# The Knill–Laflamme–Milburn nonlinear sign gate

The nonlinear sign (NS) gate acts on one optical mode that holds at most two photons. In the basis of photon-number states it is the map

$$\alpha_0|0\rangle+\alpha_1|1\rangle+\alpha_2|2\rangle\;\longmapsto\;\alpha_0|0\rangle+\alpha_1|1\rangle-\alpha_2|2\rangle . \tag{1}$$

We show that a linear network, one additional photon and photon counting can produce this map with probability 1/4, and that this is the maximum when a single pattern of counts is accepted and no operation depends on the counts. Two such devices form a controlled-sign gate between photonic qubits.

## Premises and conventions

1. The network is linear, passive and lossless. It has $M$ modes with $[a_j,a_k^\dagger]=\delta_{jk}$. Its evolution operator $\hat U$ leaves the vacuum unchanged and acts as
$$\hat U a_j^\dagger\hat U^\dagger=\sum_{k=1}^{M}u_{kj}\,a_k^\dagger , \tag{2}$$
where $u$ is a unitary matrix. The first index labels the output and the second the input.
2. All photons share the same temporal and spectral wave packet, so a mode is specified by its path and polarization.
3. Mode 1 carries the signal. Mode 2 enters with one photon, the ancilla, and modes $3,\dots,M$ enter in the vacuum.
4. Outputs $2,\dots,M$ are measured by number-resolving counters of unit efficiency without dark counts. A single pattern, the herald, is accepted: one photon in mode 2 and none in modes $3,\dots,M$. No later operation on the signal depends on the counts.

The outputs can be numbered freely, so giving the label 2 to the counter that fires is no restriction. Any fixed phase shifter in the signal path is included in $u$.

## The heralded amplitudes

With $n$ signal photons the input state is $(a_1^\dagger)^n a_2^\dagger|\mathrm{vac}\rangle/\sqrt{n!}$. Inserting $\hat U^\dagger\hat U$ between the creation operators and applying Eq. (2) to each gives the output

$$\frac{1}{\sqrt{n!}}\Big(\sum_k u_{k1}a_k^\dagger\Big)^{n}\Big(\sum_l u_{l2}a_l^\dagger\Big)|\mathrm{vac}\rangle .$$

The herald requires modes $3,\dots,M$ to be empty, which removes every term containing one of their creation operators. There remains

$$\frac{1}{\sqrt{n!}}\big(u_{11}a_1^\dagger+u_{21}a_2^\dagger\big)^{n}\big(u_{12}a_1^\dagger+u_{22}a_2^\dagger\big)|\mathrm{vac}\rangle .$$

Each term has $n+1$ creation operators. The herald selects those with a single $a_2^\dagger$, so $n$ photons remain in the signal mode. The operator $a_2^\dagger$ comes either from the last bracket, with coefficient $u_{11}^n u_{22}$, or from one of the $n$ identical brackets, with total coefficient $n\,u_{11}^{n-1}u_{21}u_{12}$. Both contributions multiply the normalized state $(a_1^\dagger)^n a_2^\dagger|\mathrm{vac}\rangle/\sqrt{n!}$. By linearity the heralded device therefore acts on the signal as the diagonal operator

$$\hat K=\sum_n c_n|n\rangle\langle n|,\qquad c_n=u_{11}^{\,n}u_{22}+n\,u_{11}^{\,n-1}u_{12}u_{21}, \tag{3}$$

where the second term is absent for $n=0$. The three amplitudes needed are

$$c_0=u_{22},\qquad c_1=u_{11}u_{22}+u_{12}u_{21},\qquad c_2=u_{11}\,(u_{11}u_{22}+2u_{12}u_{21}). \tag{4}$$

For a normalized input, the Born rule gives the herald probability $P=\sum_n|c_n\alpha_n|^2$, and the signal is left in the state $\sum_n c_n\alpha_n|n\rangle/\sqrt P$.

Without the ancilla photon, and with all counters required to read zero, the same expansion gives $c_n=u_{11}^n$. Then $c_1=c_0$ implies $c_2=c_0$, and no sign flip results. The exchange term proportional to $n$ in Eq. (3) is what removes this obstruction.

## The sign condition

The heralded state must equal the right-hand side of Eq. (1), up to a global phase, for every input. An input with three nonzero amplitudes shows that this requires

$$c_0=c_1=-c_2\neq0 . \tag{5}$$

Equation (5) is also sufficient. It makes the herald probability $P=|u_{22}|^2$ independent of the input.

By Eq. (4), the equality $c_1=c_0$ reads

$$u_{12}u_{21}=(1-u_{11})\,u_{22}. \tag{6}$$

Substituting this product into $c_2$ gives

$$c_2=u_{11}\big[u_{11}+2(1-u_{11})\big]u_{22}=u_{11}(2-u_{11})\,c_0 . \tag{7}$$

Since $c_0\ne0$, the requirement $c_2=-c_0$ becomes $u_{11}^2-2u_{11}-1=0$, with roots $1\pm\sqrt2$. An element of a unitary matrix has modulus at most 1, which excludes the upper sign. Equation (5) is thus equivalent to $u_{22}\neq0$ together with

$$u_{11}=1-\sqrt2,\qquad u_{12}u_{21}=\sqrt2\,u_{22}. \tag{8}$$

## The bound from unitarity

Equation (8) leaves $s=|u_{22}|$ undetermined. To bound it, let $A$ be the upper left $2\times2$ block of $u$, and let $C$ contain the remaining columns of the first two rows. Orthonormality of these rows means

$$AA^\dagger+CC^\dagger=\mathbb 1 .$$

Both terms are positive semidefinite, so the eigenvalues $\mu_1,\mu_2$ of $AA^\dagger$ lie between 0 and 1. Their product is $|\det A|^2$, and their sum is the sum of the squared moduli of the four elements of $A$. The inequalities $\mu_1\mu_2\le1$ and $(1-\mu_1)(1-\mu_2)\ge0$ therefore become

$$|\det A|\le1,\qquad 1-\sum_{j,k=1}^{2}|u_{jk}|^2+|\det A|^2\ge0 . \tag{9}$$

With the abbreviation $d=|u_{12}|-|u_{21}|$, Eq. (8) supplies the quantities that enter:

$$|u_{11}|^2=3-2\sqrt2,\qquad |u_{12}|^2+|u_{21}|^2=2\sqrt2\,s+d^2,$$

$$\det A=(1-2\sqrt2)\,u_{22},\qquad |\det A|^2=(9-4\sqrt2)\,s^2 .$$

The second inequality in Eq. (9) now reads

$$(8-4\sqrt2)\,s^2-2\sqrt2\,s+2\sqrt2-2\ \ge\ d^2 ,$$

and its left-hand side factorizes:

$$(8-4\sqrt2)\Big(s-\frac12\Big)\Big(s-\frac1{\sqrt2}\Big)\ \ge\ d^2\ \ge\ 0 . \tag{10}$$

The prefactor is positive, so either $s\le1/2$ or $s\ge1/\sqrt2$. The first inequality in Eq. (9) gives $s\le1/(2\sqrt2-1)$, which is smaller than $1/\sqrt2$ because $2\sqrt2-1>\sqrt2$. The second alternative is excluded, and

$$\boxed{P=|u_{22}|^2\le\frac14 .} \tag{11}$$

Under premises 1–4 this bound holds for complex $u$ and for any number of vacuum modes. Equality requires $d=0$ in Eq. (10), and hence $|u_{12}|=|u_{21}|=2^{-1/4}$.

At least one vacuum mode is necessary. For $M=2$ the block $A$ would itself be unitary, so that $|\det A|=1$ and $s=1/(2\sqrt2-1)$. This value exceeds 1/2 and contradicts Eq. (11).

## A network that reaches the bound

Three modes suffice. Let mode 1 be the horizontal (H) polarization of the signal beam, and let modes 2 and 3 be the H and vertical (V) polarizations of the ancilla beam. The beams meet at a partially polarizing beam splitter that transmits V completely and transmits H with probability $T_H=\eta^2$, where $0\le\eta<1$. Mode labels follow the transmitted beams. The V mode of the signal beam couples to nothing and is omitted.

The ancilla beam passes a half-wave plate before the splitter and another after it, each with its axis at the angle $\theta/2$ to the horizontal. A polarizing splitter then directs modes 2 and 3 to their counters. We fix the path phases so that the partially polarizing splitter and the plates have the matrices

$$S=\begin{pmatrix}-\eta&\rho&0\\ \rho&\eta&0\\0&0&1\end{pmatrix},\qquad W=\begin{pmatrix}1&0&0\\0&\cos\theta&\sin\theta\\0&\sin\theta&-\cos\theta\end{pmatrix},$$

with $\rho=\sqrt{1-\eta^2}$. Both are orthogonal, and so is their product

$$u=WSW=\begin{pmatrix}-\eta&\rho\cos\theta&\rho\sin\theta\\ \rho\cos\theta&\eta\cos^2\theta+\sin^2\theta&(\eta-1)\sin\theta\cos\theta\\ \rho\sin\theta&(\eta-1)\sin\theta\cos\theta&\eta\sin^2\theta+\cos^2\theta\end{pmatrix}. \tag{12}$$

We first choose the plates so that $c_1=c_0$. Equation (6) becomes $(1-\eta^2)\cos^2\theta=(1+\eta)u_{22}$, or, after division by $1+\eta$,

$$(1-\eta)\cos^2\theta=u_{22}=\eta\cos^2\theta+\sin^2\theta .$$

For $\eta\le1/2$ this has the solution

$$\tan^2\theta=1-2\eta,\qquad \cos^2\theta=\frac{1}{2(1-\eta)}, \tag{13}$$

where we take $0\le\theta\le\pi/4$. It follows that $u_{22}=1/2$ for every such $\eta$. Equation (7) with $u_{11}=-\eta$ then gives

$$c_0=c_1=\frac12,\qquad c_2=-\frac g2,\qquad g=\eta\,(2+\eta). \tag{14}$$

The NS gate is the case $g=1$, for which

$$\eta=\sqrt2-1,\qquad T_H=3-2\sqrt2,\qquad \tan\theta=\sqrt2-1,\qquad\theta=\frac\pi8 .$$

Its herald probability is $c_0^2=1/4$, so the bound (11) is attained.

## The heralded controlled-sign gate

Encode each of two qubits in one photon, with V as logical 0 and H as logical 1. In the ordered basis $00,01,10,11$ the controlled-sign gate is $\mathrm{CZ}=\mathrm{diag}(1,1,1,-1)$.

Polarizing splitters divert the H components of the two qubits into paths $a$ and $b$, while the V components bypass the device with matched phases. Paths $a$ and $b$ meet at a balanced splitter,

$$a^\dagger\to\frac{a^\dagger+b^\dagger}{\sqrt2},\qquad b^\dagger\to\frac{a^\dagger-b^\dagger}{\sqrt2},$$

a transformation that is its own inverse. In terms of the photon numbers in $a$ and $b$, it leaves $|0,0\rangle$ unchanged and gives

$$|1,0\rangle\to\frac{|1,0\rangle+|0,1\rangle}{\sqrt2},\qquad |0,1\rangle\to\frac{|1,0\rangle-|0,1\rangle}{\sqrt2},\qquad |1,1\rangle\to\frac{|2,0\rangle-|0,2\rangle}{\sqrt2}.$$

The last relation, the Hong–Ou–Mandel effect, follows from $a^\dagger b^\dagger\to(a^{\dagger2}-b^{\dagger2})/2$.

Now place one copy of the heralded device, with its own ancilla, in each path. When both heralds occur, Eq. (3) multiplies $|m,n\rangle$ by $c_mc_n$. Each of the states above with $N$ photons is built from $|N,0\rangle$ and $|0,N\rangle$, so it is multiplied as a whole by $c_0c_N$. A second balanced splitter undoes the first, and polarizing splitters recombine the H and V components. The operator on the qubits is

$$\hat K_{\rm her}=c_0\,\mathrm{diag}(c_0,c_1,c_1,c_2)=\tfrac14\,\mathrm{diag}(1,1,1,-g), \tag{15}$$

where the second form uses Eq. (14). For $g=1$ it equals $\mathrm{CZ}/4$. **Two optimal NS gates thus give a heralded CZ gate with probability 1/16 for every input.**

## Comparison with the postselected gate

A CZ gate without ancillas results if we replace the herald by a different condition: one photon must leave in each qubit beam. Let the two beams meet directly at a partially polarizing splitter that transmits V completely and acts on the two H modes as

$$\begin{pmatrix}t&r\\-r&t\end{pmatrix},\qquad t=\sqrt T,\quad r=\sqrt{1-T}.$$

Each beam then passes a further splitter that transmits H completely and V with amplitude $t$. The reflected V light is discarded.

For the inputs 00, 01 and 10, one photon leaves in each beam if and only if both are transmitted throughout, which has amplitude $t^2=T$. For 11, double transmission and double reflection at the central splitter both contribute, with total amplitude $t^2-r^2=2T-1$. The selected operator is

$$\hat K_{\rm post}=\mathrm{diag}(T,T,T,2T-1). \tag{16}$$

It is proportional to CZ when $2T-1=-T$, that is, for $T=1/3$. Then $\hat K_{\rm post}=\mathrm{CZ}/3$, and the success probability is 1/9.

This probability exceeds 1/16, but the selection is made on the qubit photons themselves, whereas the herald leaves them unmeasured. The difference shows when two postselected gates are placed in series with a single selection at the end. For the input 11 the H modes experience the square of the splitter matrix, whose diagonal elements are $-1/3$ and whose off-diagonal elements are $\pm2\sqrt2/3$. The amplitude for one photon in each beam is $1/9-8/9=-7/9$, while $\hat K_{\rm post}^2$ would give $+1/9$. Terms with both photons in one beam after the first gate have returned to the accepted subspace in the second. The heralded output of Eq. (15) contains no such terms, so heralded gates in series multiply as operators.

## Numerical illustration

Consider bulk partially polarizing splitters fed by photons from down-conversion in β-barium borate (BBO) crystals. We model the crystals as independent, synchronously pumped sources. In each pulse a source emits the state

$$\sqrt{1-\lambda}\,\sum_{n=0}^{\infty}\lambda^{n/2}|n,n\rangle$$

into one output mode and one trigger mode. We assume $\lambda$ = 0.1 and a pulse rate $f$ = 80 MHz, with lossless optics, identical wave packets and ideal counters as in the premises. A trigger count of one leaves a single photon in the output mode and occurs with probability $p=\lambda(1-\lambda)$ = 0.0900. The heralded CZ gate needs two qubit photons and two ancillas, so we use the pulses in which four triggers each count one.

Prepare both qubits in $(|\mathrm H\rangle+|\mathrm V\rangle)/\sqrt2$, so that all four logical amplitudes are 1/2. By Eq. (15), the probability of the double herald and the rate of heralded events are

$$P_{\rm her}=\frac{3+g^2}{64},\qquad R_{\rm her}=f\,p^4P_{\rm her}.$$

The overlap of the unnormalized output with the ideal CZ output is $(3+g)/16$. The fidelity $F$ is its square divided by $P_{\rm her}$, so

$$F=\frac{(3+g)^2}{4(3+g^2)},\qquad 1-F=\frac{3(g-1)^2}{4(3+g^2)} .$$

The table compares the design value of $T_H$ with an assumed off-design value $T_H$ = 0.20 in both NS gates. In each case the plates are set by Eq. (13).

| Quantity | Design splitter | Assumed splitter |
|---|---|---|
| $T_H$ | 0.172 | 0.20 |
| $u_{11}=-\eta$ | −0.414 | −0.447 |
| Plate angle $\theta/2$ (degrees) | 11.25 | 9.000 |
| $g$ | 1 | 1.094 |
| $P_{\rm her}$ | 0.0625 | 0.0656 |
| $1-F$ | 0 | 0.00159 |
| $R_{\rm her}$ (s⁻¹) | 328 | 344 |

The off-design herald probability is larger than 1/16. This is consistent with Eq. (11), because for $g\ne1$ the devices do not satisfy Eq. (5).

The fidelity $F$ is compared in the figure with the herald probability in units of its design value, $16P_{\rm her}$, for the same input state and over the range $0\le T_H\le1/4$ in which the plates can be set by Eq. (13). Both start from 3/4 at $T_H=0$ and equal 1 at the design value $T_H$ = 0.172. The herald probability keeps rising through this point, whereas the fidelity has its maximum there, so a small error in $T_H$ changes $P_{\rm her}$ in first order but lowers $F$ only in second order.

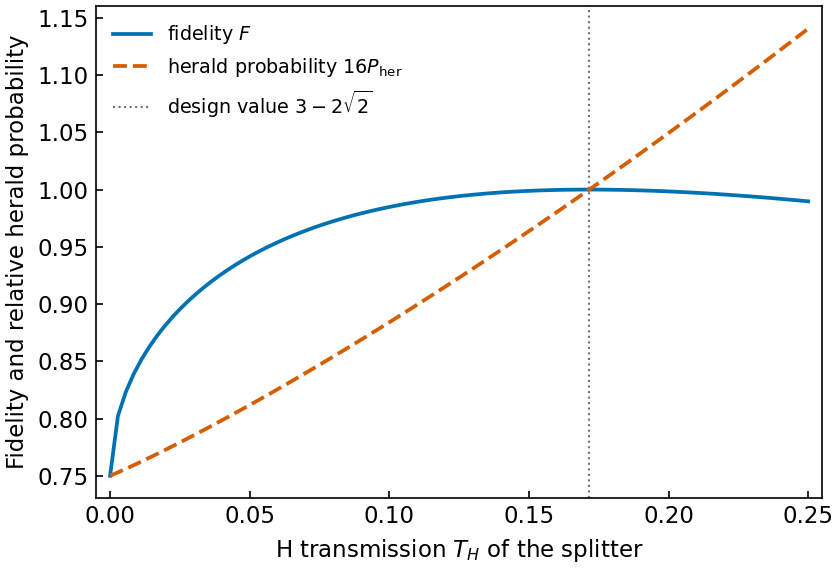

The postselected gate with $T=1/3$ needs two of the same sources and succeeds at the rate $R_{\rm post}=fp^2/9$ = 72000 s⁻¹. In this model it is faster than the design heralded gate by the factor $16/(9p^2)$ = 219, of which 16/9 comes from the success probabilities and $1/p^2$ = 123 from supplying the two ancilla photons.